THE EXPONENT ½ IN THE MÜLLER FUNCTIONAL: HOLE SUM RULE, HARTREE-FOCK BOUND, HUBBARD DIMER

1. Conventions

Finite one-particle space. x = (position or site, spin); ∫dx includes the spin sum.

One-particle density matrix:
γ(x,x′) = Σ_i n_i φ_i(x) φ_i*(x′), 0 ≤ n_i ≤ 1, Σ_i n_i = N.
Density per spin: ρ(x) = γ(x,x).

Interaction v(x,x′): real, symmetric, positive semidefinite. Exchange integrals over spin orbitals:
K_ij = ∬ φ_i*(x) φ_j(x) v(x,x′) φ_j*(x′) φ_i(x′) dx dx′ ≥ 0.
The sign follows because K_ij is the quadratic form of v in the function φ_i φ_j*.

Family of functionals with exponent α > 0:
W_α[γ] = E_H[ρ] − ½ Σ_ij (n_i n_j)^α K_ij, E_H = ½ ∬ ρ(x) ρ(x′) v(x,x′) dx dx′.

α = ½: Müller functional W_M. α = 1: Hartree-Fock functional W_HF.
Total energy: E_α[γ] = tr(hγ) + W_α[γ], with h the one-particle Hamiltonian.
E_HF denotes the minimum of E_1 over idempotent γ.

2. The result, and where the exponent enters

The double sum over i and j is the square of one matrix element:
Σ_ij (n_i n_j)^α K_ij = ∬ |γ^α(x,x′)|² v(x,x′) dx dx′.

Hence W_α = ½ ∬ ρ(x) [ρ(x′) + h_α(x,x′)] v(x,x′) dx dx′ with the exchange-correlation hole
h_α(x,x′) = −|γ^α(x,x′)|² / ρ(x), for ρ(x) > 0.

Integrate over x′. γ^α is Hermitian, so the integral is a matrix product:
∫ h_α(x,x′) dx′ = −γ^{2α}(x,x) / γ(x,x).   (A)

Sum rule. At α = ½ numerator and denominator coincide, and the hole integrates to −1 at each x, for any occupations. This is the step that uses the exponent ½.

Hartree-Fock bound. It needs less:
– Idempotent γ has n_i = 0 or 1. Then (n_i n_j)^α = n_i n_j, so W_α = W_HF for every α > 0.
– Insert the Hartree-Fock minimiser as a trial γ: min E_α ≤ E_HF for every α > 0.
– For 0 < α ≤ 1, (n_i n_j)^α ≥ n_i n_j and K_ij ≥ 0 give W_α ≤ W_HF at every γ. The inequality is strict if α < 1 and some orbital has 0 < n_i < 1 and K_ii > 0.

So the two halves of the result rest on different premises. Changing the exponent breaks the sum rule and leaves the bound intact.

3. First correction to the sum rule

Set α = ½ + δ with |δ| < ½. Expand each occupation, with 0 ln 0 = 0:
n^{1+2δ} = n + 2δ n ln n + O(δ²).

Insert in (A):
∫ h_α(x,x′) dx′ = −1 + 2δ s(x) + O(δ²),   (B)
s(x) = −Σ_i n_i ln n_i |φ_i(x)|² / Σ_i n_i |φ_i(x)|² ≥ 0.

Reading of (B):
– s(x) is the mean of −ln n_i with weights n_i |φ_i(x)|²/ρ(x).
– δ > 0: the hole is too shallow wherever a fractionally occupied orbital has weight. δ < 0: too deep.
– Idempotent γ: s = 0, and the sum rule survives any α > 0.

Size of the remainder at fixed γ, for δ > 0. Put y_i = 2δ |ln n_i| for the occupied orbitals. From 1 − y ≤ e^{−y} ≤ 1 − y + y²/2 for y ≥ 0, the missing hole charge lies between 2δ s(x) − 2δ² ⟨ln² n⟩ and 2δ s(x), where ⟨ ⟩ is the same weighted mean.

4. First correction to the energy

At fixed γ:
W_α = W_M + δ B[γ] + O(δ²), B[γ] = −½ Σ_ij √(n_i n_j) ln(n_i n_j) K_ij ≥ 0.   (C)
Terms with n_i n_j = 0 are zero.

A one-sided statement holds without expansion. Since e^z ≥ 1 + z for real z,
(n_i n_j)^{½+δ} ≥ √(n_i n_j) [1 + δ ln(n_i n_j)],
and K_ij ≥ 0 turns this into W_α ≤ W_M + δ B. Evaluate at a minimiser γ* of E_½:
min E_{½+δ} ≤ min E_½ + δ B[γ*].   (D)

If the minimiser is unique, interior and has a positive definite second derivative, it moves by O(δ). The energy is stationary there, so the move costs O(δ²), and δ B[γ*] is the full first-order change of the minimum.

5. Half-filled Hubbard dimer

Two sites, N = 2, hopping t > 0, on-site repulsion U > 0:
H = −t Σ_σ (c†_1σ c_2σ + c†_2σ c_1σ) + U Σ_i n_i↑ n_i↓.
In W_α take v = U between all spin orbitals of one site and 0 between sites. This v is positive semidefinite. Its same-spin part vanishes in H by the Pauli principle.

Family of density matrices: real, equal for both spins, symmetric under exchange of the sites. The minimisations below run over this family. The natural orbitals are bonding (occupation n per spin) and antibonding (m = 1 − n per spin). Per spin:
γ_11 = γ_22 = ½, γ_12 = n − ½.
(γ^α)_11 = (n^α + m^α)/2, (γ^α)_12 = (n^α − m^α)/2.

Hole around an electron, same spin:
own site: −(n^α + m^α)²/2
other site: −(n^α − m^α)²/2
sum: −(n^{2α} + m^{2α})

The energy feels the own-site part:
E_α(n) = −2t(2n − 1) + U − (U/2)(n^α + m^α)².

Exponent ½:
E_½(n) = −2t(2n − 1) + U/2 − U√(nm).
Its second derivative, U/[4(nm)^{3/2}], is positive. Stationarity gives (2n − 1)/√(nm) = 8t/U. With D = √(U² + 16t²):
n* = ½(1 + 4t/D), √(n*m*) = U/(2D), E_½(n*) = (U − D)/2.

Compare with H itself. The covalent singlet (energy 0) and the even ionic singlet (energy U) couple through −2t; the lower root is (U − D)/2. The odd ionic singlet lies at U and the triplets at 0. The family minimum at α = ½ is therefore the ground-state energy of the dimer. Whatever energy the exponent shift adds is an error.

Corrections. Let S = −n* ln n* − m* ln m*. Both sites have equal orbital weights, so s(x) = S everywhere:
missing hole charge = 2δS + O(δ²).
The shift of n* does not contribute at this order, because the sum rule at α = ½ holds for every n.

From (C), with all same-spin K_ij = U/2:
B = U [S − √(n*m*) ln(n*m*)] = U [S + (U/D) ln(2D/U)].   (E)

Split by site, the first-order changes of the hole at fixed n = n* are
own site: δ [S − √(n*m*) ln(n*m*)]
other site: δ [S + √(n*m*) ln(n*m*)]

The missing charge 2δS is shared equally. On top of it, for δ > 0, hole charge δ√(n*m*) |ln(n*m*)| moves from the own site to the other site. That transfer obeys the sum rule and still raises the energy. The sum-rule error alone does not fix the energy error.

6. How large

Assumed model parameters: δ = 0.01, and U/t = 1, 2, 4. Energies in units of t. "Full" means minimisation of E_α(n) at this δ without expansion. ΔE is the rise of the minimum above its value at α = ½.

U/t | n* | missing hole, first order | missing hole, full | ΔE, first order | ΔE, full
1 | 0.985 | 0.00155 | 0.00142 | 0.00589 | 0.00570
2 | 0.947 | 0.00413 | 0.00392 | 0.0175 | 0.0171
4 | 0.854 | 0.00833 | 0.00810 | 0.0461 | 0.0454

In each row the first-order ΔE lies above the full one, as (D) requires.

Scale for ΔE: the energy gained by fractional occupation at α = ½, measured from the determinant n = 1 of the same family,
G = E_½(1) − E_½(n*) = (D − 4t)/2.

First-order loss as a share of G:
U/t = 1: 9.57 %
U/t = 2: 7.43 %
U/t = 4: 5.56 %

At U/t = 4 the hole lacks 0.810 % of an electron, while the energy loses 5.48 % of G (both full values). The share of the energy gain is larger than the share of the hole in all three rows.

Weak coupling, U/t → 0 at fixed small δ. In (E), S is of order (U/t)² ln(t/U), and the other term tends to (U/4t) ln(8t/U). Hence
B → (U²/4t) ln(8t/U), G → U²/(16t), δB/G → 4δ ln(8t/U).
The absolute loss vanishes, but its first-order share of G grows logarithmically. A small first-order share requires 4δ ln(8t/U) ≪ 1; small δ alone does not secure it.

As U/t decreases, the lost share of the energy gain rises and approaches the logarithmic limit, while the missing hole charge falls towards zero. Plotted against U/t are the first-order loss δB/G with its weak-coupling limit, and the first-order missing charge 2δS at n = n* in percent of an electron, all at fixed δ = 0.01.

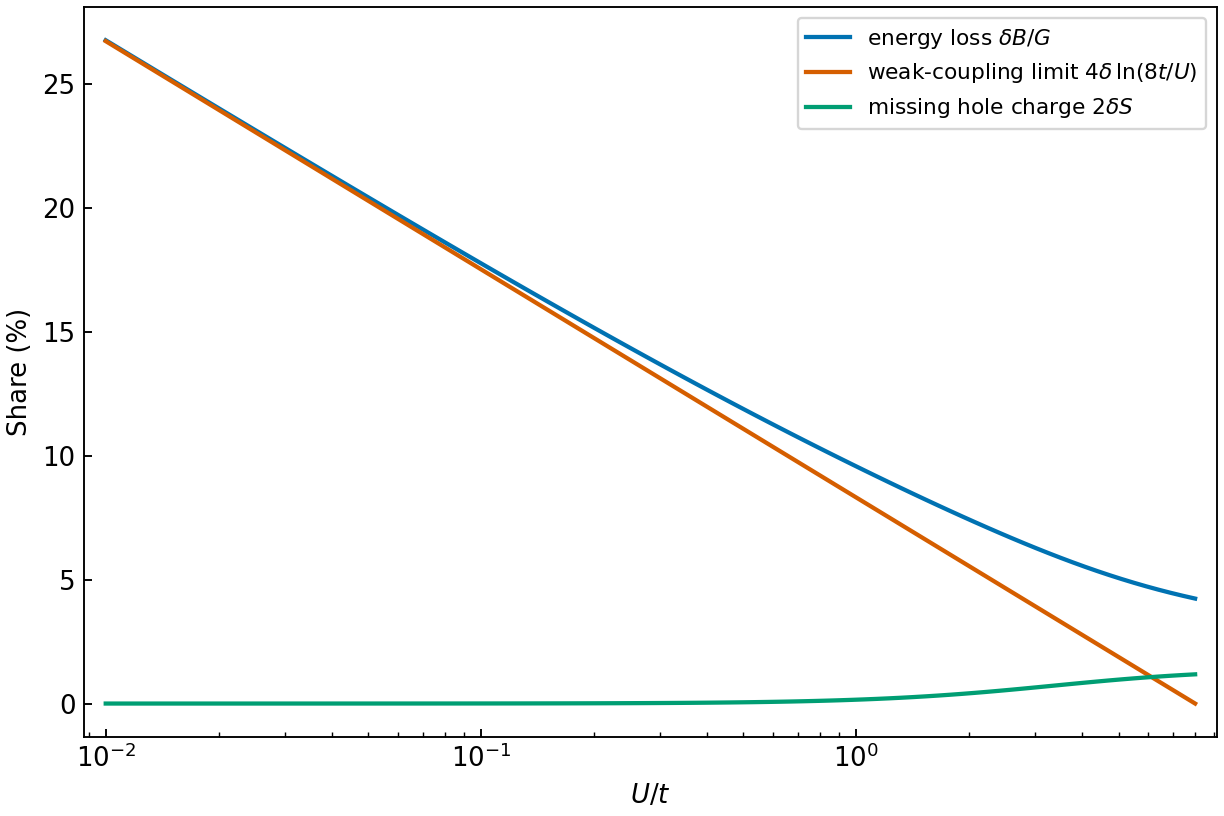

7. Exercises

(a) For U > 2t, let the two spins occupy mirrored orbitals: (cos χ, sin χ) for spin up, (sin χ, cos χ) for spin down. Find the lowest energy of these determinants and check the bound.

Solution. With s = sin 2χ the hopping energy is −2ts and the repulsion is 2U cos²χ sin²χ = Us²/2. The minimum is at s = 2t/U, with energy −2t²/U. The bound (U − D)/2 ≤ −2t²/U is equivalent to D ≥ U + 4t²/U. Squaring gives U² ≥ 2t², which holds for U > 2t. At U/t = 4 the two energies are −0.828 t and −0.500 t.

(b) Find the missing hole charge at n = ½ for any δ > −½, and compare with (B).

Solution. n^{2α} + m^{2α} = 2 · 2^{−(1+2δ)} = 2^{−2δ}. The missing charge is 1 − 2^{−2δ} = 2δ ln 2 + O(δ²), and S(½) = ln 2 reproduces the linear term. For δ = 0.01 the closed form gives 0.01377 and the linear term 0.01386.